\section{Drift pulse of a proton track in a depleted layer}

A proton crosses a planar depleted layer of thickness $W$ and leaves $N$ electron--hole pairs per unit depth. If electrons and holes drift at constant speeds $v_e$ and $v_h$, the current in the external circuit is
\begin{equation}
I(t)=eN\left[v_e\left(1-\frac{v_e t}{W}\right)_{+}+v_h\left(1-\frac{v_h t}{W}\right)_{+}\right],\qquad t>0,
\label{eq:result}
\end{equation}
and the total charge is $eNW$. Here $e>0$ is the elementary charge, and $(z)_+$ means $z$ for $z>0$ and $0$ otherwise. Each term therefore ends at its own transit time, $T_e=W/v_e$ for electrons and $T_h=W/v_h$ for holes. This page derives the pulse from charge conservation and Gauss's law, then evaluates it for a germanium photodiode.

\subsection{Conventions and premises}

The layer fills $0<x<W$. The n-type contact lies at $x=0$ and the p-type contact at $x=W$. Under reverse bias the n contact has the higher potential, so the electric field points along $+x$. Holes move towards $x=W$ and electrons towards $x=0$. Both $v_e$ and $v_h$ are speeds, hence positive. The current $I$ is counted positive when it enters the n contact from the circuit, runs through the layer along $+x$ and leaves at the p contact.

The derivation uses these premises.
\begin{enumerate}
\item The contacts are equipotential planes at fixed positions. The layer has uniform permittivity $\varepsilon$. The fields are quasi-static, $\mathbf E=-\nabla\phi$. No carrier current and no changing electric flux cross the side surface of the layer.
\item The circuit holds the voltage $V=\phi(0)-\phi(W)$ constant during the pulse.
\item All pairs appear at $t=0$, with uniform mean density $N$ per unit depth between the two contacts.
\item The track is sparse: the field of its own carriers is left out when the drift velocities are set. Each carrier moves at its constant speed from $t=0$ until it reaches a contact.
\item Recombination, trapping, multiplication and diffusion are left out. The contacts absorb arriving carriers and inject none. Thermal leakage is left out, so $I$ is the current due to the track.
\end{enumerate}

\subsection{The same total current crosses every plane}

Let $\rho$ be the charge density and $\mathbf J$ the current density of the moving carriers. Charge conservation and Gauss's law read
\begin{equation}
\nabla\cdot\mathbf J+\frac{\partial\rho}{\partial t}=0,\qquad \nabla\cdot(\varepsilon\mathbf E)=\rho .
\end{equation}
Differentiating the second equation in time and inserting it in the first gives
\begin{equation}
\nabla\cdot\left(\mathbf J+\varepsilon\frac{\partial\mathbf E}{\partial t}\right)=0 .
\label{eq:div}
\end{equation}
The ionized dopants contribute to $\rho$, but their density is constant in time. They shape the static field and add nothing to $\partial\rho/\partial t$.

Integrate \eqref{eq:div} over the part of the layer between two planes of constant $x$. By the divergence theorem the integral becomes a flux through the two planes and the side surface. Premise 1 removes the side contribution. The quantity
\begin{equation}
I(t)=\int\left(J_x+\varepsilon\frac{\partial E_x}{\partial t}\right)dA
\label{eq:total}
\end{equation}
thus has the same value on every plane between the contacts.

It is also the current in the lead. At the n contact, the charge on the face towards the layer is $\varepsilon\int E_x\,dA$ by Gauss's law. The lead must supply the growth of this charge and the carrier current that passes from the contact into the layer. Their sum is \eqref{eq:total} taken at $x=0$. An electron arriving at the n contact counts as positive current into the layer, since negative charge moves along $-x$.

\subsection{Current caused by one moving carrier}

Because $I$ does not depend on $x$, it equals its own average over the thickness:
\begin{equation}
I=\frac1W\int_0^W\!dx\int J_x\,dA+\frac{\varepsilon}{W}\frac{d}{dt}\int dA\int_0^W E_x\,dx .
\end{equation}
The inner integral in the last term is the voltage, $\int_0^W E_x\,dx=V$, for every line parallel to the $x$ axis. It is constant by premise 2, so the last term vanishes.

For point carriers with charges $q_i$ and velocity components $v_{i,x}$, the volume integral of $J_x$ is $\sum_i q_i v_{i,x}$. Hence
\begin{equation}
I=\frac1W\sum_i q_i v_{i,x},
\label{eq:ramo}
\end{equation}
where the sum runs over the carriers still moving in the layer. This is the Shockley--Ramo theorem for plane contacts. An electron has $q=-e$ and $v_x=-v_e$, so it contributes $+ev_e/W$. A hole has $q=+e$ and $v_x=+v_h$, so it contributes $+ev_h/W$. The two currents add. Current flows from the moment the carriers start to move, before any of them arrives.

A charged sheet confirms the factor $1/W$. Spread a charge $q$ evenly over the area $A$ of a plane at $x=X(t)$, and leave out the static dopant field, which has no time derivative. Let $E_1$ be the field at $x<X$. Gauss's law gives $E_1+q/(\varepsilon A)$ at $x>X$. The voltage condition is
\begin{equation}
E_1X+\left(E_1+\frac{q}{\varepsilon A}\right)(W-X)=V,
\end{equation}
with the solution
\begin{equation}
E_1=\frac VW-\frac{q(W-X)}{\varepsilon AW}.
\end{equation}
No carrier crosses a plane at $x<X$, so the current there is purely displacement current. With $dX/dt=v$ it equals
\begin{equation}
\varepsilon A\frac{dE_1}{dt}=\frac{qv}{W},
\end{equation}
in agreement with \eqref{eq:ramo}.

\subsection{Summing over the electrons}

Label each pair by the depth $x_0$ at which it was created. The mean number of pairs between $x_0$ and $x_0+dx_0$ is $N\,dx_0$. Since \eqref{eq:ramo} is linear in the carriers, the mean current follows by integrating over this mean number. If the number of pairs fluctuates from one proton to the next, the formulas below give the average pulse.

An electron from depth $x_0$ is at $x=x_0-v_et$ at time $t$. It is still in the layer if $x_0>v_et$. For $0<t<T_e$ the electron current is therefore
\begin{equation}
I_e(t)=\int_{v_et}^{W}\frac{ev_e}{W}N\,dx_0
=eNv_e\left(1-\frac{v_et}{W}\right).
\label{eq:ie}
\end{equation}
At $t=T_e$ the electron created next to the p contact has crossed the full thickness. The integration range has shrunk to zero, and $I_e=0$ from then on.

The linear fall has a direct origin. Each moving electron keeps giving the same current $ev_e/W$, while the number in motion, $N(W-v_et)$, decreases at the constant rate $Nv_e$.

\subsection{Summing over the holes}

A hole from depth $x_0$ is at $x=x_0+v_ht$. It is still in the layer if $x_0<W-v_ht$. For $0<t<T_h$ this gives
\begin{equation}
I_h(t)=\int_{0}^{W-v_ht}\frac{ev_h}{W}N\,dx_0
=eNv_h\left(1-\frac{v_ht}{W}\right),
\label{eq:ih}
\end{equation}
and $I_h=0$ afterwards. Adding \eqref{eq:ie} and \eqref{eq:ih}, each within its own time range, yields \eqref{eq:result}.

\subsection{Shape of the pulse}

Just after the proton has passed, the current is
\begin{equation}
I(0^+)=eN(v_e+v_h).
\end{equation}
The thickness has dropped out: a thicker layer holds more carriers in proportion to $W$, but each induces a current in proportion to $1/W$. The transit times do grow in proportion to $W$.

Call the larger of the two speeds $v_f$ and the smaller $v_s$. Until $W/v_f$ both terms act, and the slope is
\begin{equation}
\frac{dI}{dt}=-\frac{eN}{W}\left(v_f^2+v_s^2\right).
\end{equation}
Between $W/v_f$ and $W/v_s$ the slower carriers alone remain, and the slope is $-eNv_s^2/W$. The current itself is continuous at $t=W/v_f$, because the faster term reaches zero there. Its value at this kink is
\begin{equation}
I\left(\frac{W}{v_f}\right)=eNv_s\left(1-\frac{v_s}{v_f}\right).
\label{eq:kink}
\end{equation}
For equal speeds the kink moves to the end of the pulse, which becomes a single triangle.

\subsection{Total charge}

The area under the electron triangle is half its height times its duration:
\begin{equation}
Q_e=\int_0^{T_e}I_e\,dt=\frac12\,eNv_e\,\frac{W}{v_e}=\frac{eNW}{2}.
\end{equation}
The speed cancels, so the holes give the same amount, and
\begin{equation}
Q=Q_e+Q_h=eNW .
\label{eq:q}
\end{equation}

The factor $\frac12$ can also be traced to single pairs. By \eqref{eq:ramo}, a carrier that moves a distance $d$ at constant speed induces the charge $ed/W$. The electron of a pair created at $x_0$ travels $x_0$, and the hole travels $W-x_0$. Together they induce
\begin{equation}
e\,\frac{x_0}{W}+e\,\frac{W-x_0}{W}=e .
\end{equation}
One pair gives one elementary charge in the circuit, not two. This holds at every depth, so the total charge equals $e$ times the number of pairs even if their density varies with depth. The equal split between electrons and holes uses the uniform density, for which the mean of $x_0$ is $W/2$.

\subsection{Charge delivered by a given time}

A circuit that samples its node at time $t$ has received the running integral of the current. Integrating \eqref{eq:ie} and \eqref{eq:ih} from $0$ to $t$ gives
\begin{equation}
Q(t)=eNW\left\{1-\frac12\left[\left(1-\frac{v_et}{W}\right)_{+}^{2}+\left(1-\frac{v_ht}{W}\right)_{+}^{2}\right]\right\}.
\label{eq:qt}
\end{equation}
At $t=0$ the bracket equals 2 and $Q(0)=0$. After both transit times the bracket vanishes and $Q=eNW$.

Let $t_{1/2}$ be the time at which half of the charge has been delivered. At $t=W/v_f$ the undelivered fraction is $\frac12(1-v_s/v_f)^2$, which is less than $\frac12$. The fraction falls steadily from 1 at $t=0$, so $t_{1/2}$ lies before $W/v_f$, where both terms of \eqref{eq:qt} are active. The condition is
\begin{equation}
\left(1-\frac{v_et}{W}\right)^2+\left(1-\frac{v_ht}{W}\right)^2=1 ,
\end{equation}
or, after expansion,
\begin{equation}
(v_e^2+v_h^2)\frac{t^2}{W^2}-2(v_e+v_h)\frac tW+1=0 .
\end{equation}
A quarter of the discriminant in $t/W$ is $(v_e+v_h)^2-(v_e^2+v_h^2)=2v_ev_h$. The left side is positive at $t=0$ and negative at $t=W/v_f$, so the smaller root is the required one:
\begin{equation}
t_{1/2}=W\,\frac{v_e+v_h-\sqrt{2v_ev_h}}{v_e^2+v_h^2}.
\label{eq:half}
\end{equation}

\subsection{Inclined tracks}

Suppose the proton makes an angle $\theta<90^\circ$ with the $x$ axis and crosses both contact planes. If it creates $n_\ell$ pairs per unit path length, a depth interval $dx_0$ contains the path length $dx_0/\cos\theta$. Therefore
\begin{equation}
N=\frac{n_\ell}{\cos\theta}.
\end{equation}
The lateral positions of the carriers do not enter \eqref{eq:ramo}. The angle scales the height of the pulse and its charge by $1/\cos\theta$, and leaves the transit times unchanged.

\subsection{Illustration: proton through a germanium photodiode}

Take a model germanium photodiode at 300 K with a depleted layer of 10 $\mu$m and a total potential drop of 20 V across it. A proton of kinetic energy 1000 MeV crosses at normal incidence. The electron and hole speeds are assumed to be 6 × 10⁶ cm/s and 4 × 10⁶ cm/s wherever the field exceeds an assumed threshold of 10 kV/cm.

\paragraph{Field in the layer.} The layer has an assumed uniform net donor density $N_D$ of 10¹⁴ cm$^{-3}$. Gauss's law gives $dE_x/dx=eN_D/\varepsilon$, and the condition $\int_0^WE_x\,dx=V$ fixes the constant:
\begin{equation}
E_x(x)=\frac VW+\frac{eN_D}{\varepsilon}\left(x-\frac W2\right).
\end{equation}
The relative permittivity is 16.2 (compiled value, Ioffe Institute, 300 K). The field rises from 14.4 kV/cm at the n contact to 25.6 kV/cm at the p contact. It exceeds the threshold throughout, so the static field is consistent with constant speeds in this model.

\paragraph{Pairs along the track.} The energy deposited per unit depth is assumed to be 0.75 keV/$\mu$m, and the mean energy spent per pair is assumed to be 3 eV. The latter exceeds the band gap of 0.66 eV (compiled value, Wing 2021, 300 K), as energy conservation requires. Their ratio is
\begin{equation}
N=\frac{dE/dx}{E_{\mathrm{pair}}},
\end{equation}
which gives 250 pairs per $\mu$m and 2500 pairs in the layer.

\paragraph{Creation time.} With $\gamma=1+E_k/(m_pc^2)$ the proton speed is $c\sqrt{1-1/\gamma^2}$. The proton crosses the layer in 0.0381 ps, less than a thousandth of the electron transit time. The model therefore places all pairs at $t=0$.

\paragraph{Pulse.} The transit times are 167 ps for electrons and 250 ps for holes. Equations \eqref{eq:ie} and \eqref{eq:ih} give the following currents.

\begin{center}
\begin{tabular}{lcccc}
Moment & $t$ (ps) & $I_e$ ($\mu$A) & $I_h$ ($\mu$A) & $I$ ($\mu$A)\\
\hline
Start & 0 & 2.40 & 1.60 & 4.01\\
Half of the charge & 59.1 & 1.55 & 1.22 & 2.78\\
End of electron drift & 167 & 0 & 0.534 & 0.534\\
End of hole drift & 250 & 0 & 0 & 0
\end{tabular}
\end{center}

The total charge from \eqref{eq:q} is 0.401 fC. Electrons and holes each supply 0.200 fC, although the electrons finish earlier. By the end of the electron drift, \eqref{eq:qt} gives a delivered charge of 0.378 fC. The remaining 0.0223 fC arrives as the hole tail. These currents, times and charges belong to the model with its assumed speeds, energy deposition and pair energy.

The total current has a kink at $T_e$, where the electron term reaches zero, and from there to $T_h$ it coincides with the hole current. The figure shows $I$, $I_e$ and $I_h$ against time for $W=$ 10 $\mu$m, $N=$ 250 pairs per $\mu$m, $v_e=$ 6 × 10⁶ cm/s and $v_h=$ 4 × 10⁶ cm/s.

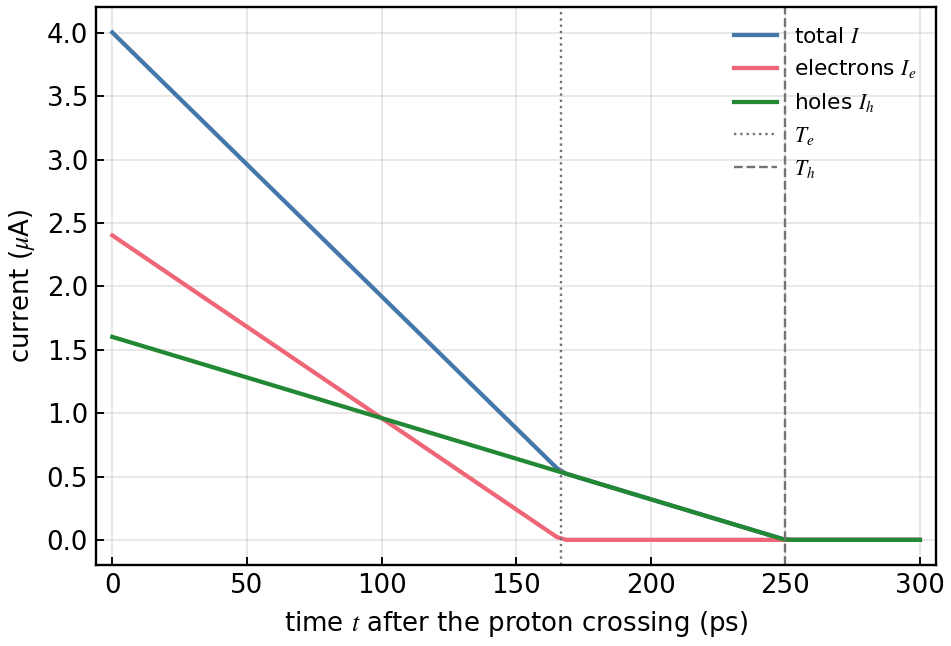

